# Why does Néel order in a cubic spinel give way at 8/9 and not at 1?

**Question.** I have a cubic spinel with antiferromagnetic nearest-neighbour A-B and B-B exchange, and I use

$$u=\frac{4J_{BB}S_B}{3J_{AB}S_A}.$$

When I tilt two B sublattices against each other, the collinear Néel state survives up to $u=1$. The Lyons-Kaplan result says that it is the ground state for $u\le 8/9$ and not beyond. Where does 8/9 come from, how can one be sure that no cleverer spin arrangement wins earlier, and what does it say about MnFe₂O₄?

---

**Answer.** The tilt you tried has the period of the crystal. A spiral along [110] does better, and a sum of squares shows that nothing beats the Néel state before that spiral does. Here is the argument as six problems with solutions.

**Conventions.** Spins are classical vectors of fixed length, $\mathbf S_i=S_i\mathbf s_i$ with $|\mathbf s_i|=1$. The energy is

$$E=J_{AB}\sum_{\langle AB\rangle}\mathbf S_i\cdot\mathbf S_j+J_{BB}\sum_{\langle BB\rangle}\mathbf S_i\cdot\mathbf S_j ,$$

with each nearest-neighbour pair counted once, $J_{AB}>0$ and $J_{BB}\ge0$, so positive $J$ is antiferromagnetic. There is no anisotropy and no applied field. The crystal is large and has periodic boundaries. Dividing by $J_{AB}S_AS_B$ gives the reduced energy

$$\varepsilon=\sum_{\langle AB\rangle}\mathbf s_i\cdot\mathbf s_j+\frac{3u}{4}\sum_{\langle BB\rangle}\mathbf s_i\cdot\mathbf s_j .$$

## Problem 1: Find the triangles

*Positions are in units of $a/8$, where $a$ is the cubic lattice constant. The A sites are $(0,0,0)$ and $(2,2,2)$; the B sites are $(5,5,5)$, $(5,7,7)$, $(7,5,7)$ and $(7,7,5)$; all are repeated by the fcc translations $(4,4,0)$, $(4,0,4)$, $(0,4,4)$. Show that the B neighbours of an A site form four triangles, and count how the triangles share sites and bonds.*

**Solution.** Define

$$b_1=(1,1,1),\quad b_2=(1,-1,-1),\quad b_3=(-1,1,-1),\quad b_4=(-1,-1,1).$$

The B sites form corner-sharing tetrahedra. Those of one orientation have centres at $-2b_m$ and the fcc translates of these points, with corners displaced by $-b_j$ from the centre. Around the A site at the origin, the tetrahedron centred at $-2b_m$ therefore has corners

$$-2b_m-b_j .$$

For $j=m$ the corner is $-3b_m$, at squared distance 27. For the three others the squared distance is 11, for example $-2b_1-b_2=(-3,-1,-1)$.

All B coordinates relative to the origin are odd, so a closer B site would need all three entries equal to $\pm1$. Reaching such a point from the listed B sites takes an odd number of shifts by odd multiples of 4, which the fcc translations do not contain. At squared distance 11, each B sublattice supplies three sites. The A site thus has 12 nearest B neighbours, and they are four triangular faces of four tetrahedra.

The other kind of A site has the inverted surroundings and uses the tetrahedra of the other orientation. Given a tetrahedron and the corner left out, the A site is fixed, so every tetrahedron face belongs to one A site. Hence:

- each A site has 4 triangles;
- each A-B bond lies in 1 triangle;
- each B site lies in 2 tetrahedra, hence in 6 triangles;
- each B-B bond lies in 1 tetrahedron, hence in 2 triangles.

A primitive cell holds two A sites, four B sites, 8 triangles, 12 B-B bonds and twice as many A-B bonds.

## Problem 2: Molecular fields as sublattice weights

*Let $\mathbf n_i$ be the Néel state, A up and B down. Find its energy and its molecular fields, and turn the ground-state question into one about a quadratic form.*

**Solution.** Per primitive cell the Néel energy is

$$\varepsilon_N=-24+12\cdot\frac{3u}{4}=-24+9u .$$

Write $\varepsilon=\tfrac12\sum_{ij}K_{ij}\,\mathbf s_i\cdot\mathbf s_j$, with $K_{ij}=1$ on A-B bonds and $3u/4$ on B-B bonds. In the Néel state $\sum_jK_{ij}\mathbf n_j=-\lambda_i\mathbf n_i$. An A spin has 12 antiparallel B neighbours; a B spin has 6 antiparallel A neighbours and 6 parallel B neighbours. Therefore

$$\lambda_A=12,\qquad \lambda_B=6-\frac{9u}{2}.$$

The total Néel energy is $-\tfrac12\sum_i\lambda_i$. Since $|\mathbf s_i|=1$, every spin configuration obeys

$$\varepsilon-\varepsilon_N=\frac12\sum_{ij}\left(K_{ij}+\lambda_i\delta_{ij}\right)\mathbf s_i\cdot\mathbf s_j .$$

If this quadratic form has no negative eigenvalue, the Néel state is a ground state.

This is the generalised Luttinger-Tisza method. The separate conditions $|\mathbf s_i|=1$ are relaxed to the single condition $\sum_i\lambda_i|\mathbf s_i|^2=\sum_i\lambda_i$, in which the sublattices carry different weights. With equal weights the Néel state would solve the eigenvalue equation only for $\lambda_A=\lambda_B$, that is $u=-4/3$, outside our range.

## Problem 3: The tilt that gives 1

*Tilt one B sublattice by a transverse component $+\delta$ and a second one by $-\delta$, equally in every cell. When does this lower the energy?*

**Solution.** Let $L=\sqrt{1-\delta^2}$. Each A site has three neighbours on each B sublattice, and each pair of B sublattices shares two bonds per cell. The energy per cell is

$$\varepsilon=-12(L+1)+\frac{3u}{4}\left[2(L^2-\delta^2)+8L+2\right].$$

Expanding to second order,

$$\varepsilon-\varepsilon_N=6(1-u)\,\delta^2+O(\delta^4).$$

This tilt lowers the energy for small $\delta$ when $u>1$. That is your result, and it is correct for this one deformation. It says nothing about deformations that vary from cell to cell.

## Problem 4: No state beats Néel for $u\le 8/9$

*Write $\varepsilon-\varepsilon_N$ as a sum of squares.*

**Solution.** Use two building blocks. The first runs over A-B bonds:

$$D_1=\frac12\sum_{\langle AB\rangle}|\mathbf s_A+\mathbf s_B|^2=\sum_{\langle AB\rangle}\left(1+\mathbf s_A\cdot\mathbf s_B\right).$$

The second runs over the triangles of Problem 1, each with its A site:

$$D_2=\frac16\sum_{\triangle}|3\mathbf s_A+\mathbf s_1+\mathbf s_2+\mathbf s_3|^2 .$$

Expand one term of $D_2$. The squares give $(9+3)/6=2$. The A-B products have coefficient $6/6=1$, and each A-B bond occurs once. The B-B products have coefficient $2/6=1/3$, and each B-B bond occurs twice. So

$$D_2=\sum_{\triangle}2+\sum_{\langle AB\rangle}\mathbf s_A\cdot\mathbf s_B+\frac23\sum_{\langle BB\rangle}\mathbf s_i\cdot\mathbf s_j .$$

The B-B coefficient equals $3u/4$ at $u=8/9$. For other $u$, mix the two blocks:

$$\boxed{\;\varepsilon-\varepsilon_N=\left(1-\frac{9u}{8}\right)D_1+\frac{9u}{8}\,D_2\;}$$

Check the three parts. The A-B coefficient is 1. The B-B coefficient is $\tfrac{9u}{8}\cdot\tfrac23=\tfrac{3u}{4}$. The constant per cell is $24(1-\tfrac{9u}{8})+16\cdot\tfrac{9u}{8}=24-9u=-\varepsilon_N$.

For $0\le u\le 8/9$ both coefficients are non-negative, so $\varepsilon\ge\varepsilon_N$ for every spin configuration, whatever its period. For $u<8/9$ equality also requires $D_1=0$, so all A-B neighbours are antiparallel. The Néel state is then the unique ground state up to a common rotation of all spins.

## Problem 5: A spiral beats Néel for every $u>8/9$

*The identity of Problem 4 holds for all $u$. Beyond 8/9 the coefficient of $D_1$ is negative. Find a deformation that costs nothing in $D_2$ to second order.*

**Solution.** Let $\eta_i=s_i^x+\mathrm i s_i^y$ be the transverse part of spin $i$. We need, on every triangle,

$$3\eta_A+\eta_1+\eta_2+\eta_3=0 .$$

Try a wave along [110] with wavevector $\mathbf k=q(1,1,0)$ and $\eta_i=\delta\,v_i\,e^{\mathrm i\mathbf k\cdot\mathbf r_i}$. Take real amplitudes $v=x$ on A sites, $v=1$ on B sublattices 2 and 3, and $v=g$ on B sublattices 1 and 4, numbered by $b_j$. Put $\tau=qa/4$.

With the corner positions from Problem 1, the triangles $m=2,3$ around the A site at the origin give

$$3x+1+2g\cos\tau=0 .$$

The triangle $m=1$ gives

$$3x+2e^{-2\mathrm i\tau}+g\,e^{-\mathrm i\tau}=0 ,$$

and $m=4$ gives the complex conjugate. The other kind of A site has inverted surroundings, so it gives conjugates of the same conditions. Solve for $\sin\tau\neq0$:

1. The imaginary part, $2\sin2\tau+g\sin\tau=0$, gives $g=-4\cos\tau$.
2. The real part, $3x+2\cos2\tau+g\cos\tau=3x-2=0$, gives $x=2/3$.
3. The first condition becomes $3-8\cos^2\tau=0$, so

$$\cos^2\frac{qa}{4}=\frac38 .$$

The smallest positive solution is $q=0.580\times2\pi/a$, and the wave repeats every $1.22\,a$ along [110].

Now complete the spins to unit length, with $s_i^z=+\sqrt{1-\delta^2x^2}$ on A sites and $s_i^z=-\sqrt{1-\delta^2v_i^2}$ on B sites. Every spin lies on a cone about the $z$ axis and turns with the same wavevector: a ferrimagnetic conical spiral.

In each triangle the transverse parts cancel. The longitudinal parts cancel to order $\delta^0$ and leave a remainder of order $\delta^2$, so $D_2=O(\delta^4)$.

For $D_1$, the four triangle conditions around an A site add up to $\sum_B\eta_B=-12\,\eta_A$. Per cell this gives

$$D_1=c_0\,\delta^2+O(\delta^4),\qquad c_0=3\sum_Bv_B^2-12x^2=36.7,$$

where $\sum_Bv_B^2=2g^2+2=14$ runs over the four B sites of a cell. The energy difference per cell is

$$\varepsilon-\varepsilon_N=-c_0\left(\frac{9u}{8}-1\right)\delta^2+O(\delta^4).$$

It is negative for every $u>8/9$ once $\delta$ is small enough. A large enough periodic crystal admits wavevectors as close to $\mathbf k$ as desired, and the energy per cell is continuous in the wavevector, so the conclusion holds there too.

Together with Problem 4, for $u\ge0$:

$$\text{the Néel state is a ground state}\iff u\le\frac89 .$$

Between 8/9 and 1 your uniform tilt still costs energy while the spiral already gains it. The spiral constructed here proves that the Néel state has lost; the argument does not identify the lowest state beyond the threshold.

The wavevector $q$ of a wave along [110] sets the value of $u$ above which the quadratic form of Problem 2 has a negative eigenvalue; this threshold is plotted with the amplitudes on all six sublattices left free. It starts at 1 for long waves, falls to its minimum of 8/9 at the spiral's $q=0.580\times2\pi/a$, and returns to 1 at $q=2\pi/a$.

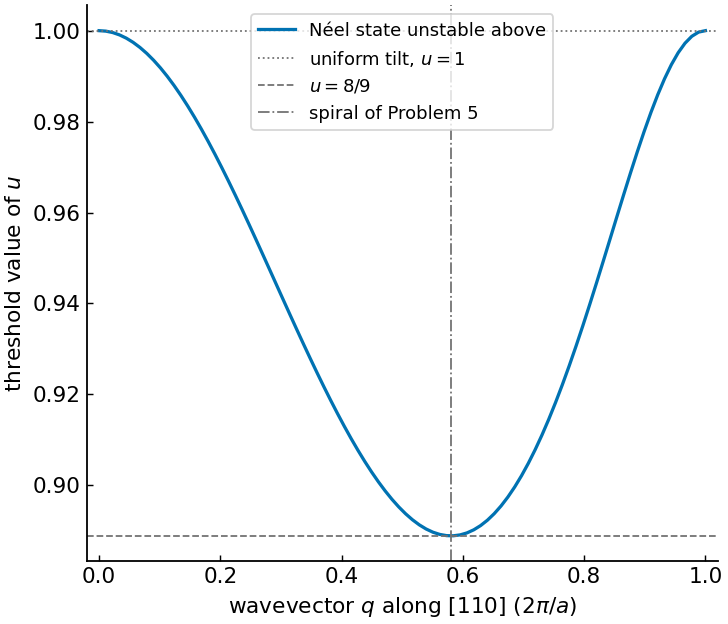

## Problem 6: MnFe₂O₄ in the collinear regime

*Apply the criterion to a model of MnFe₂O₄. Find the allowed B-B exchange, the net moment, the molecular fields and the cost of the dangerous spiral.*

**Solution.** Assume the charges Mn²⁺ and Fe³⁺. Both ions then have five 3d electrons, and with an assumed high-spin state both have $S=2.5$. Assume further that an exchange constant depends on the two sites and not on which of the two ions occupies them. The distribution of Mn and Fe over the sites then drops out, and

$$u=\frac{4J_{BB}}{3J_{AB}},\qquad u\le\frac89\iff J_{BB}\le\frac23J_{AB}.$$

For numbers, take the assumed model values $J_{AB}=2.0$ meV and $J_{BB}=0.4$ meV, and an assumed $g$ factor of $2$.

**Position relative to the threshold.** The model has $u=0.267$, below 8/9. By Problem 4 its ground state is the collinear Néel state. At fixed $J_{AB}$ it stays collinear until $J_{BB}$ exceeds $1.33$ meV.

**Moment.** A formula unit has one A and two B spins. Its net moment has the size $g\mu_B(2S-S)=5.00\,\mu_B$ and points along the B moments.

**Molecular fields.** The field on a site has size $\lambda_iJ_{AB}S/(g\mu_B)$, with the weights of Problem 2:

| Site | $\lambda_i$ | Field (T) |
|---|---|---|
| A | 12.0 | 518 |
| B | 4.80 | 207 |

The B field is the smaller one, because a B spin has half as many A neighbours and its B neighbours oppose the alignment.

**Cost of the spiral.** A cell contains two formula units. With $J_{AB}S^2$ restored, the conical spiral of Problem 5 changes the energy per formula unit by

$$\Delta E=\frac{c_0}{2}\left(1-\frac{9u}{8}\right)J_{AB}S^2\,\delta^2+O(\delta^4).$$

The coefficient of $\delta^2$ is $160$ meV. It is positive, so the model resists the deformation, and it falls linearly to zero as $J_{BB}$ rises to $\tfrac23J_{AB}$. These numbers belong to the assumed exchange constants. The criterion $J_{BB}\le\tfrac23J_{AB}$ needs only the equal spins and the site-dependent exchange.